## Validity of the Schwarz bound for correlation-factor kernels

### Premises and statement

Atomic units are used. The orbitals $a,b,c,d$ are real, smooth functions that decay, with all their derivatives, faster than any power of $r$; Gaussian basis functions are of this kind. A *density* is a product of two orbitals, $\rho=ab$ or $\sigma=cd$, and may take either sign. The kernel $g$ is a real function of the interelectronic distance, such as a correlation factor or its product with $1/r_{12}$. In charge-density notation,

$$
(ab|g|cd)=B(\rho,\sigma)=\iint \rho(\mathbf r_1)\,g(|\mathbf r_1-\mathbf r_2|)\,\sigma(\mathbf r_2)\,d^3r_1\,d^3r_2 . \tag{1}
$$

The form $B$ is bilinear and symmetric. The Schwarz bound is the statement

$$
|B(\rho,\sigma)|\le\sqrt{|B(\rho,\rho)\,B(\sigma,\sigma)|}, \tag{2}
$$

where the modulus under the root keeps the right side defined for any signs. When it holds, the diagonal integrals $(ab|g|ab)$ bound all the others, so that small integrals can be discarded without being computed.

We consider two overlapping classes of kernels, for each of which (1) converges absolutely. Kernels of **class I** are absolutely integrable over three-dimensional space. Kernels of **class II** are continuous for $r\ge0$ and grow no faster than a polynomial. For class I the Fourier transform is defined by

$$
\hat g(k)=\int g(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\frac{4\pi}{k}\int_0^\infty r\,g(r)\sin kr\,dr . \tag{3}
$$

The second form follows from the angular integration. The transform is real and depends on $k=|\mathbf k|$ alone, and the integrability of $g$ makes it bounded and continuous. Densities are transformed with the same convention.

**Theorem.** For a kernel of class I, (2) holds for all densities if and only if $\hat g$ does not change sign. It holds with all diagonal integrals non-negative if and only if $\hat g(k)\ge0$ for all $k$.

### The integral in Fourier space

The integral over $\mathbf r_2$ in (1) is the convolution of $g$ with $\sigma$. Since $g$ is integrable and $\sigma$ is square integrable, the convolution is square integrable and has the transform $\hat g\hat\sigma$. Plancherel's theorem then gives

$$
B(\rho,\sigma)=\frac{1}{(2\pi)^3}\int \hat g(k)\,\hat\rho^*(\mathbf k)\,\hat\sigma(\mathbf k)\,d^3k . \tag{4}
$$

A diagonal integral is therefore an integral of $\hat g$ with the non-negative weight $|\hat\rho|^2$. The same argument applies to linear combinations of densities.

### Sufficiency

Let $\hat g\ge0$. By (4), for every real $t$,

$$
B(\rho+t\sigma,\rho+t\sigma)=B(\rho,\rho)+2t\,B(\rho,\sigma)+t^2B(\sigma,\sigma)\ge0 . \tag{5}
$$

If $B(\sigma,\sigma)>0$, this quadratic in $t$ cannot have two distinct real roots. Its discriminant is thus at most zero, which is (2). If $B(\sigma,\sigma)=0$, the expression is linear in $t$, and its being non-negative for all $t$ forces $B(\rho,\sigma)=0$. Again (2) holds.

Replacing $g$ by $-g$ changes neither side of (2). The bound therefore holds for $\hat g\le0$ as well, and the diagonal integrals are then non-positive.

### Necessity

We first construct a density that samples $\hat g$ at a chosen wave vector $\mathbf k_0$. For $p>0$ take

$$
\rho(\mathbf r)=e^{-pr^2}\cos(\mathbf k_0\cdot\mathbf r),\qquad
\hat\rho(\mathbf k)=\frac12\left(\frac{\pi}{p}\right)^{3/2}\left[e^{-|\mathbf k-\mathbf k_0|^2/4p}+e^{-|\mathbf k+\mathbf k_0|^2/4p}\right].
$$

As $p\to0$, the fraction of the weight $|\hat\rho|^2$ lying outside any fixed neighbourhoods of $\pm\mathbf k_0$ tends to zero. Because $\hat g$ is bounded and continuous, (4) yields

$$
\frac{B(\rho,\rho)}{\int\rho^2\,d^3r}=\frac{\int\hat g\,|\hat\rho|^2\,d^3k}{\int|\hat\rho|^2\,d^3k}\;\longrightarrow\;\hat g(k_0). \tag{6}
$$

For small enough $p$, the diagonal integral has the sign of $\hat g(k_0)$ whenever the latter is nonzero. Non-negative diagonal integrals for all densities thus require $\hat g\ge0$.

Now suppose that $\hat g(k_+)>0$ and $\hat g(k_-)<0$. With one sufficiently small $p$, this construction gives densities $\rho_+$ and $\rho_-$ whose integrals $B_{ij}=B(\rho_i,\rho_j)$ satisfy $B_{++}>0$ and $B_{--}<0$. Define

$$
D=\sqrt{B_{+-}^2-B_{++}B_{--}}>0,\qquad t_0=\frac{D-B_{+-}}{B_{--}},\qquad \rho_0=\rho_++t_0\rho_- .
$$

The function $\rho_0$ is a density, since it is the product of the orbital $e^{-pr^2/2}$ with the same Gaussian times a sum of cosines. The number $t_0$ is a root of $B_{++}+2tB_{+-}+t^2B_{--}$, so

$$
B(\rho_0,\rho_0)=0,\qquad B(\rho_0,\rho_-)=B_{+-}+t_0B_{--}=D>0 . \tag{7}
$$

For the pair $\rho_0,\rho_-$ the right side of (2) vanishes and the left side does not. This completes the proof. It also shows that no constant factor on the right side of (2) can restore the bound when $\hat g$ changes sign.

### Kernels that obey the bound

Let $\gamma,\zeta>0$. The transform of the Gaussian $e^{-\gamma r^2}$ is a product of three one-dimensional Gaussian integrals. That of the Yukawa kernel $e^{-\zeta r}/r$ follows from (3) and $\int_0^\infty e^{-\zeta r}\sin kr\,dr=k/(k^2+\zeta^2)$. Three more kernels are generated from these two:

$$
e^{-\zeta r}=-\frac{\partial}{\partial\zeta}\frac{e^{-\zeta r}}{r},\qquad
\frac{e^{-\zeta r}}{r^2}=\int_\zeta^\infty\frac{e^{-sr}}{r}\,ds,\qquad
\frac{e^{-\gamma r^2}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(\gamma+s^2)r^2}ds .
$$

All five belong to class I, because the volume element $4\pi r^2dr$ compensates their singularities at the origin. The derivative commutes with the transform by dominated convergence, and the integrals over $s$ do so by Fubini's theorem. The results are:

| Kernel | $g(r)$ | $\hat g(k)$ |
|---|---|---|
| Gaussian | $e^{-\gamma r^2}$ | $(\pi/\gamma)^{3/2}e^{-k^2/4\gamma}$ |
| Slater | $e^{-\zeta r}$ | $8\pi\zeta/(k^2+\zeta^2)^2$ |
| Yukawa, or Slater times $1/r$ | $e^{-\zeta r}/r$ | $4\pi/(k^2+\zeta^2)$ |
| Yukawa times $1/r$ | $e^{-\zeta r}/r^2$ | $(4\pi/k)\arctan(k/\zeta)$ |
| Gaussian times $1/r$ | $e^{-\gamma r^2}/r$ | $2\pi\int_0^\infty(\gamma+s^2)^{-3/2}e^{-k^2/[4(\gamma+s^2)]}ds$ |

Each transform is positive, the last because its integrand is positive. The bound therefore holds for all five kernels and, by linearity of the transform, for finite combinations of them whose coefficients share one sign. This includes the correlation factor $-e^{-\zeta r}/\zeta$, whose transform is negative.

### Kernels that vanish at the origin

Let $a$ and $c$ be normalised s-type Gaussians centred at $\mathbf A$ and $\mathbf C$:

$$
a=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2},\qquad c=(2\beta/\pi)^{3/4}e^{-\beta|\mathbf r-\mathbf C|^2}.
$$

The densities $a^2$ and $c^2$ are normal distributions with variances $1/(4\alpha)$ and $1/(4\beta)$ per Cartesian component. In (1), the difference $\mathbf r=\mathbf r_1-\mathbf r_2$ is then normally distributed about $\mathbf R=\mathbf A-\mathbf C$ with the sum of these variances. For any kernel for which the integral converges absolutely,

$$
(aa|g|cc)=(\pi u)^{-3/2}\int g(r)\,e^{-|\mathbf r-\mathbf R|^2/u}\,d^3r,\qquad u=\frac1{2\alpha}+\frac1{2\beta}. \tag{8}
$$

The diagonal integrals are the cases $\mathbf R=0$ with $u=1/\alpha$ and $u=1/\beta$.

Take $g$ in class II and let $\alpha,\beta\to\infty$. After the substitution $\mathbf r=\mathbf R+\sqrt u\,\mathbf y$, dominated convergence shows that (8) tends to $g(R)$ and that both diagonal integrals tend to $g(0)$. If (2) holds for all densities, it follows that

$$
|g(R)|\le|g(0)|\quad\text{for all }R. \tag{9}
$$

Hence **a kernel of class II that vanishes at the origin, but not identically, violates the Schwarz bound** for some densities. This covers $r_{12}$, which is outside class I, and $r_{12}^2e^{-\gamma r_{12}^2}$.

The latter kernel belongs to both classes, so the theorem applies to it too. Applying $-\partial/\partial\gamma$ to the Gaussian and its transform gives

$$
g=r^2e^{-\gamma r^2},\qquad \hat g(k)=\left(\frac\pi\gamma\right)^{3/2}\frac{6\gamma-k^2}{4\gamma^2}\,e^{-k^2/4\gamma}, \tag{10}
$$

which changes sign at $k=\sqrt{6\gamma}$.

### Violation on a single centre

For $\mathbf R=0$, (8) is a radial Gaussian integral and a function of $u$ alone. Denote it by $G(u)$ for the kernel $e^{-\gamma r^2}$ and by $J(u)=-\partial G/\partial\gamma$ for the kernel $r^2e^{-\gamma r^2}$. Then

$$
G(u)=(1+\gamma u)^{-3/2},\qquad J(u)=\tfrac32\,u\,(1+\gamma u)^{-5/2}. \tag{11}
$$

Let $Q$ be the left side of (2) divided by the right side, for $\rho=a^2$ and $\sigma=c^2$, so that $Q>1$ signals a violation. Inserting (11) gives

$$
Q_G=T^{3/4},\qquad Q_J=M\,T^{5/4},\qquad
M=\frac{\alpha+\beta}{2\sqrt{\alpha\beta}},\qquad
T=\frac{(1+\gamma/\alpha)(1+\gamma/\beta)}{(1+\gamma u)^2}. \tag{12}
$$

Since $1+\gamma u$ is the arithmetic mean of the two factors in the numerator of $T$, we have $T\le1$ and $Q_G\le1$, as the theorem requires. In contrast, $Q_J$ grows without limit as $\beta\to\infty$ at fixed $\alpha$, because $M$ diverges while $T$ tends to a positive constant.

A sufficient condition for violation follows from the fact that $u$ is the midpoint of $1/\alpha$ and $1/\beta$. For $\alpha\ne\beta$, we have $Q_J>1$ if $\ln J$ is strictly concave between these two points. Its second derivative,

$$
\frac{d^2\ln J}{du^2}=-\frac1{u^2}+\frac{5\gamma^2}{2(1+\gamma u)^2},
$$

is negative when $\sqrt{5/2}\,\gamma u<1+\gamma u$. Any two concentric s-type Gaussians with different exponents therefore violate the bound if

$$
\min(\alpha,\beta)>\left(\sqrt{5/2}-1\right)\gamma . \tag{13}
$$

### Numerical illustration: tight functions on Li⁺

Model Li⁺ by two nonrelativistic electrons of opposite spin in the orbital $a$, centred on a fixed point nucleus of charge $Z$ = 3. Each electron has kinetic energy $3\alpha/2$ and nuclear attraction energy $-2Z\sqrt{2\alpha/\pi}$. Their repulsion, from (8) with $g=1/r$, is $2\sqrt{\alpha/\pi}$. The total energy and its minimising exponent are

$$
E(\alpha)=3\alpha-\left(4\sqrt2\,Z-2\right)\sqrt{\alpha/\pi},\qquad
\alpha=\frac{(2\sqrt2\,Z-1)^2}{9\pi},
$$

which gives $\alpha$ = 1.98 bohr⁻². For the model, assume a tighter basis function $c$ on the same nucleus with $\beta$ = 100 bohr⁻², and assume the kernel exponent $\gamma$ = 1 bohr⁻². Both orbital exponents exceed the threshold of 0.581 bohr⁻² set by (13). Equations (11) and (12) give $M$ = 3.62, $T$ = 0.961 and the following values.

| Quantity | $g=e^{-\gamma r^2}$ | $g=r^2e^{-\gamma r^2}$ |
|---|---|---|
| $(aa\vert g\vert aa)$ | 0.542 | 0.273 bohr² |
| $(cc\vert g\vert cc)$ | 0.985 | 0.0146 bohr² |
| Right side of (2) | 0.731 | 0.0632 bohr² |
| $(aa\vert g\vert cc)$ | 0.709 | 0.218 bohr² |
| $Q$ | 0.971 | 3.45 |

The Gaussian kernel obeys the bound. For $r^2e^{-\gamma r^2}$ the integral is 3.45 times its Schwarz estimate, so a screening threshold placed between 0.0632 and 0.218 bohr² would discard an integral larger than that threshold.

The ratios $Q_G$ and $Q_J$ of (12) are compared in the figure as functions of $\beta$, at fixed $\alpha$ = 1.98 bohr⁻² and $\gamma$ = 1 bohr⁻². Both equal one at $\beta=\alpha$, where the two orbitals coincide, and $Q_G$ lies below one everywhere else. In contrast, $Q_J$ exceeds one for every other $\beta$ above the threshold (13), and somewhat below it as well, since that condition is only sufficient; for tight functions it grows as $\sqrt\beta$.

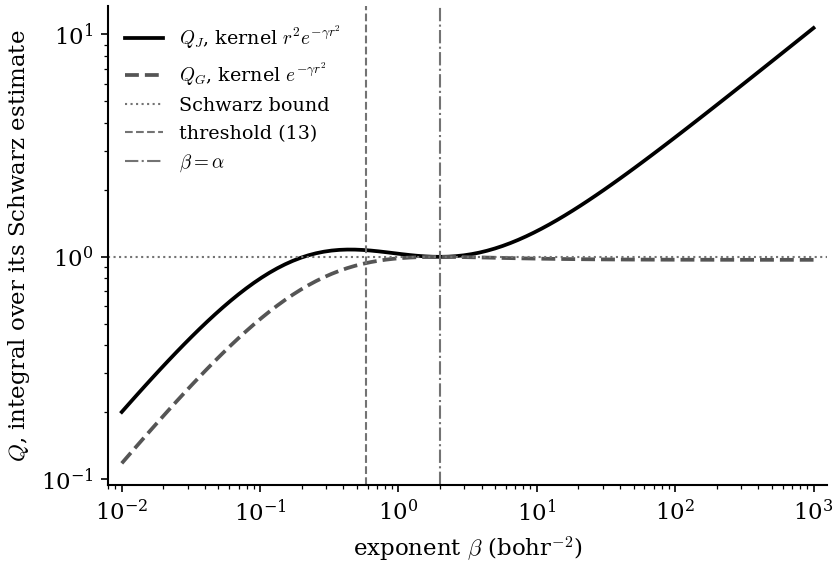

The same two functions expose the negative part of the transform. With $\lambda=(aa|g|cc)/(cc|g|cc)$, equal to 14.9 for this kernel, the density $\rho=(a+\sqrt\lambda\,c)(a-\sqrt\lambda\,c)=a^2-\lambda c^2$ has the diagonal integral

$$
B(\rho,\rho)=(aa|g|aa)\left(1-Q_J^2\right),
$$

whose value is −2.97 bohr². In the Fourier integral (4) for this density, the wave numbers above 2.45 bohr⁻¹, where (10) is negative, outweigh those below.